## Appendix: Diffusive cooling of electrons in a low-pressure afterglow

### Conventions and result

The source power of an inductive hydrogen discharge is switched off at $t=0$. The main ion is $\mathrm{H_3^+}$, of mass $M$, and $m$ is the electron mass. The symbol $T$ denotes the electron temperature in energy units, so that $T=k_BT_e$, and $e>0$ is the elementary charge. At $t=0$ the temperature is $T_0$ and the density is $n_0$, and $\theta=T/T_0$.

The plasma is described by a global model. A uniform, quasineutral bulk of density $n(t)$ fills the volume $V$ and is bounded by walls of total area $A$. The bulk potential is zero. Between bulk and wall lies an edge layer whose volume is neglected against $V$. It has two parts:

- a presheath with the potential drop $T/(2e)$, in which an ion that starts from rest reaches the Bohm speed $u_B=\sqrt{T/M}$;
- a sheath with the potential drop $sT/e$, where $s$ is a constant number.

The wall is thus at the potential $-(s+\tfrac12)T/e$. Wall loss is the sole loss of charged particles, and nothing produces new ones. The result is

$$
T=\frac{T_0}{(1+at)^2},\qquad 
n=n_0\,(1+at)^{-3/(1+s)},\qquad 
a=\frac{(1+s)\,\nu_0}{3},
$$

where $\nu_0$ is the rate $-\dot n/n$ at $t=0$. Elimination of time gives

$$
\frac{n}{n_0}=\left(\frac{T}{T_0}\right)^{3/[2(1+s)]}.
$$

The density falls by a smaller factor than the temperature if the exponent on the right is below 1, which means $s>\tfrac12$.

### Loss rate and floating drop

With Boltzmann electrons the density at the sheath edge is $n_s=n\,e^{-1/2}$. The ion flux density to the wall is $n_su_B$, so particle balance reads

$$
\frac{dn}{dt}=-\nu n,\qquad 
\nu=e^{-1/2}\,\frac{A}{V}\sqrt{\frac{T}{M}}=\nu_0\,\theta^{1/2}.
$$

A floating wall draws no net current. Of the Maxwellian electrons at the sheath edge, those with enough energy normal to the wall cross the sheath. Equality of the two fluxes requires

$$
n_s\sqrt{\frac{T}{2\pi m}}\;e^{-s}=n_s\sqrt{\frac{T}{M}}
\quad\Longrightarrow\quad
s=\frac12\ln\frac{M}{2\pi m}.
$$

The temperature cancels, so $s$ stays constant while the plasma cools. For $\mathrm{H_3^+}$, with $M=$ 3.023 amu, this gives $s=$ 3.39.

### First derivation: energy balance at the wall

This route follows the energy that arrives at the wall with each lost electron–ion pair, and then solves two differential equations in time.

**Energy of the electron.** A retarding potential reduces the number of electrons that pass, but leaves the form of the Maxwellian distribution of those that do. At the wall the velocity $v$ towards it is therefore distributed as $e^{-mv^2/2T}$ with $v>0$. The energy of the normal motion, averaged over the flux, is

$$
\frac{\int_0^\infty v\,\tfrac12mv^2\,e^{-mv^2/2T}\,dv}{\int_0^\infty v\,e^{-mv^2/2T}\,dv}=T .
$$

The two transverse directions carry $T/2$ each. An electron thus delivers $2T$ on average.

**Energy of the ion.** An ion that starts from rest and falls through the whole edge layer delivers

$$
\frac T2+sT .
$$

This energy comes from the electric field of the edge layer. The field receives it from the electrons, which climb the same potential on their way out. The energy of ionisation released when the pair recombines at the wall is not part of the electron thermal energy and does not enter the balance.

**Balance.** The loss per pair is the sum

$$
2T+\frac T2+sT=\left(s+\frac52\right)T .
$$

The thermal energy per volume is $\tfrac32nT$. Energy stored in the edge layer is dropped together with the volume of that layer. Hence

$$
\frac{d}{dt}\left(\frac32\,nT\right)=-\nu n\left(s+\frac52\right)T .
$$

The product rule and $\dot n=-\nu n$ turn the left side into $\tfrac32n\dot T-\tfrac32\nu nT$. Division by $n$ gives

$$
\frac32\,\frac{dT}{dt}=-\nu\left(s+\frac52-\frac32\right)T=-(1+s)\,\nu T .
$$

The subtraction of $\tfrac32$ expresses that a lost electron also takes its share of the stored energy with it. Only the excess over this mean share cools the electrons that remain.

**Solution for the temperature.** With $\nu=\nu_0\theta^{1/2}$,

$$
\frac{d\theta}{dt}=-\frac23(1+s)\,\nu_0\,\theta^{3/2}.
$$

The quantity $\theta^{-1/2}$ then grows at a constant rate:

$$
\frac{d}{dt}\,\theta^{-1/2}=-\frac12\,\theta^{-3/2}\,\frac{d\theta}{dt}=\frac{(1+s)\,\nu_0}{3}=a .
$$

Since $\theta=1$ at $t=0$, it follows that $\theta^{-1/2}=1+at$, which is the stated law for $T$.

**Solution for the density.** The loss rate is now known as a function of time, $\nu=\nu_0/(1+at)$. Integration of $\dot n/n=-\nu$ gives

$$
\ln\frac{n}{n_0}=-\frac{\nu_0}{a}\ln(1+at)=-\frac{3}{1+s}\ln(1+at),
$$

which is the stated law for $n$.

### Second derivation: evaporation of single electrons

This route considers the electrons in the bulk alone. They form a gas in a potential well, and the gas loses its fast members over a barrier. Temperature is first found as a function of the number of electrons left, without reference to time.

**Energy of an escaping electron.** The well has the depth $\eta T$ with $\eta=s+\tfrac12$. A bulk electron escapes if its energy of motion normal to the wall exceeds $\eta T$. Let $w=mv^2/2T$ for this motion. Since $v\,dv=(T/m)\,dw$, the flux of escaping electrons is

$$
\Gamma=n\sqrt{\frac{m}{2\pi T}}\;\frac Tm\int_\eta^\infty e^{-w}\,dw
=n\sqrt{\frac{T}{2\pi m}}\;e^{-\eta}.
$$

The mean normal energy of these electrons, measured in the bulk before they climb, is

$$
T\,\frac{\int_\eta^\infty w\,e^{-w}\,dw}{\int_\eta^\infty e^{-w}\,dw}=(\eta+1)\,T .
$$

Transverse motion adds $T$. Each escape therefore removes the mean energy $(\eta+2)T$ from the bulk. Electrons that fail to escape are reflected with unchanged energy, because the potential is taken as steady during one reflection.

**One escape.** Let the bulk contain $k$ electrons at temperature $T_k$, with the energy $\tfrac32kT_k$. After one escape the remaining $k-1$ electrons return to a Maxwellian distribution by collisions among themselves, which conserve their energy. With the mean energy inserted for the escaped electron,

$$
\frac32(k-1)\,T_{k-1}=\frac32\,k\,T_k-(\eta+2)\,T_k .
$$

Define $c=\tfrac23(\eta+2)$. Then

$$
\frac{T_{k-1}}{T_k}=\frac{k-c}{k-1}.
$$

**Many escapes.** Let the number fall from $N_0$ to $N$, with $N>c$. The ratios multiply to

$$
\frac{T_N}{T_{N_0}}=\prod_{k=N+1}^{N_0}\frac{k-c}{k-1}
=\frac{\Gamma(N_0+1-c)}{\Gamma(N_0)}\;\frac{\Gamma(N)}{\Gamma(N+1-c)} ,
$$

where $\Gamma$ with an argument is the gamma function. For large $N$, Stirling's formula gives $\Gamma(N)/\Gamma(N+1-c)\to N^{c-1}$. The same limit applies to $N_0$, and so

$$
\frac{T}{T_0}=\left(\frac{N}{N_0}\right)^{c-1},\qquad 
c-1=\frac23\left(s+\frac52\right)-1=\frac{2(1+s)}{3}.
$$

This is the relation between temperature and density stated at the outset, because $N/N_0=n/n_0$ at fixed volume.

**The clock.** The escape rate per electron follows from the flux $\Gamma$:

$$
\nu=\frac{A\,\Gamma}{V\,n}=\frac AV\sqrt{\frac{T}{2\pi m}}\;e^{-\eta}.
$$

It is again proportional to $T^{1/2}$. With the floating value of $s$, the factor $e^{-s}/\sqrt{2\pi m}$ equals $1/\sqrt M$, and the rate becomes equal to the ion loss rate $e^{-1/2}(A/V)\sqrt{T/M}$. Its initial value is therefore the same $\nu_0$.

Let $\rho=N/N_0$ and $b=(1+s)/3$, so that $\theta^{1/2}=\rho^{\,b}$. The mean time between successive escapes is $1/(\nu N)$. For large $N$ the sum of these times becomes an integral:

$$
\nu_0t=\int_\rho^1\frac{d\rho'}{\rho'^{\,1+b}}=\frac{\rho^{-b}-1}{b}.
$$

Solving for $\rho$ and using $b\nu_0=a$ gives

$$
\frac{n}{n_0}=\rho=(1+at)^{-1/b}=(1+at)^{-3/(1+s)},\qquad 
\frac{T}{T_0}=\rho^{\,2b}=(1+at)^{-2}.
$$

Both laws agree with those of the first derivation.

### Closure of the energy account

The two laws must return the energy that the electrons held at the start. Up to time $t$ the walls receive, per volume,

$$
\left(s+\frac52\right)\nu_0n_0T_0\int_0^t(1+at')^{-3-3/(1+s)}\,dt'
=\frac32\,n_0T_0\left[1-(1+at)^{-2-3/(1+s)}\right].
$$

The right side is the initial thermal energy less the energy $\tfrac32nT$ that remains at time $t$. As $t\to\infty$ the walls have received the full amount $\tfrac32n_0T_0$.

### Values for a hydrogen reactor model

A model cylinder has radius $R=$ 15 cm and height $L=$ 10 cm, and holds hydrogen at 5 mTorr and 300 K. For a cylinder, $A/V=2/R+2/L$. The initial electron temperature is assumed to be 3 eV. The formulas above then give

- an initial Bohm speed of 9790 m/s;
- an initial loss rate $\nu_0=$ 1.98 × 10⁵ s$^{-1}$;
- a cooling constant $a=$ 2.89 × 10⁵ s$^{-1}$;
- a density exponent $3/(1+s)=$ 0.684, against 2 for the temperature.

The temperature has halved when $(1+at)^2=2$, after 1.43 µs. The density has halved when $(1+at)^{3/(1+s)}=2$, after 6.07 µs. An ion strikes the wall with the energy $E_i=(s+\tfrac12)T$, which falls in proportion to the temperature.

| $t$ (µs) | $T$ (eV) | $n/n_0$ | $E_i$ (eV) |
|---|---|---|---|
| 0 | 3 | 1 | 11.7 |
| 2 | 1.20 | 0.732 | 4.68 |
| 5 | 0.501 | 0.542 | 1.95 |
| 10 | 0.198 | 0.395 | 0.769 |
| 20 | 0.0651 | 0.270 | 0.253 |

The ion flux to the wall is proportional to $nT^{1/2}$ and so falls as $(1+at)^{-1-3/(1+s)}$.

The density falls far more slowly than the temperature, and the ion flux stays between the two. The curves show all three quantities on a logarithmic scale, each divided by its value at $t=0$, for the $\mathrm{H_3^+}$ plasma in the model cylinder with $R=$ 15 cm, $L=$ 10 cm and $T_0=$ 3 eV.

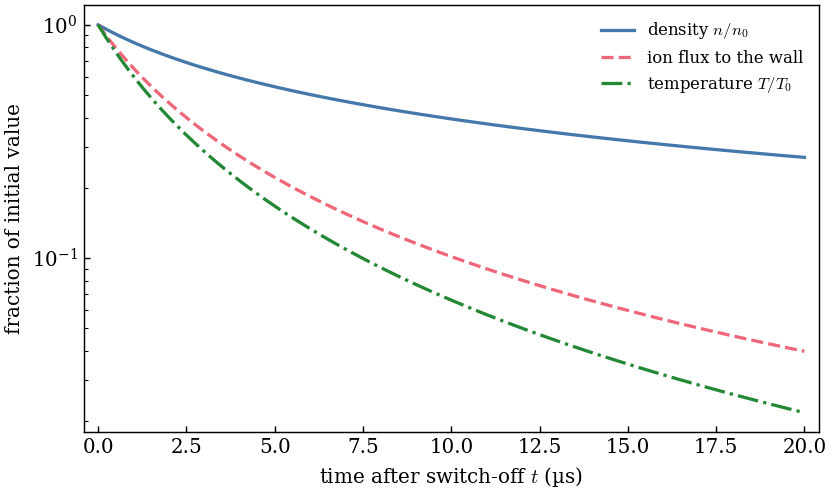

### What each route assumes

**Premises of both routes.**

- The bulk is uniform, and the edge layer has negligible volume. The slow flow that keeps the bulk uniform is given no energy of its own.
- The electrons stay Maxwellian with one temperature, and the absence of returning electrons above the barrier does not alter the distribution at the sheath edge.
- The potential drops follow the temperature without delay, with constant $s$.
- Ionisation, volume recombination, electron attachment and heating are absent after $t=0$.
- The electrons exchange no energy with the gas.

**Premises of the first route.** The ions start from rest and carry the full energy $(s+\tfrac12)T$ to the wall. The account is taken there, so energy left in the gas by ions on their way would have to be added to it. The derivation treats $s$ as any constant. The floating condition supplies its value, but is not needed to solve the equations.

**Premises of the second route.** The barrier for bulk electrons is $\eta T$ with constant $\eta$. What happens to the energy they give up in the climb does not matter: the ions may carry it to the wall or share it with the gas. In exchange, the loss rate rests on the population of the Maxwellian tail above the barrier, and the floating condition is needed to identify this rate with the Bohm rate. The number of electrons must be large, and fluctuations of the escape energy about its mean are left out.

**Test of the edge-layer premise.** The Debye length $\lambda_D=\sqrt{\varepsilon_0T/(n e^2)}$ sets the length scale of the sheath. For an assumed initial density of 10¹⁷ m$^{-3}$ it starts at 0.0407 mm. The two laws give

$$
\lambda_D\propto(1+at)^{-1+3/[2(1+s)]},
$$

so it shrinks during the decay if $s>\tfrac12$, as is the case here.

**Test of the gas premise.** Let the gas, at temperature $T_g$ in energy units, draw the electrons towards its own temperature according to $\dot T=-\nu_g(T-T_g)$. The rate is $\nu_g=K_gp/T_g$, with pressure $p$ and an assumed coefficient $K_g=$ 10⁻¹⁶ m$^3$ s$^{-1}$. Wall cooling has $\dot T=-2a\,\theta^{1/2}T$. With $\theta_g=T_g/T_0$, the ratio of gas cooling to wall cooling along the derived law is

$$
r(\theta)=\frac{\nu_g}{2a}\left(\theta^{-1/2}-\theta_g\,\theta^{-3/2}\right).
$$

Its derivative vanishes at $\theta=3\theta_g$, where $r$ has its maximum

$$
r_{\max}=\frac{\nu_g}{2a}\;\frac{2}{3\sqrt{3\theta_g}} .
$$

For this model $r_{\max}=$ 0.115. The law reaches the gas temperature after 33.8 µs, later than the last row of the table. Beyond that time the gas term changes sign and heats the electrons, whereas the law without gas exchange continues to cool them.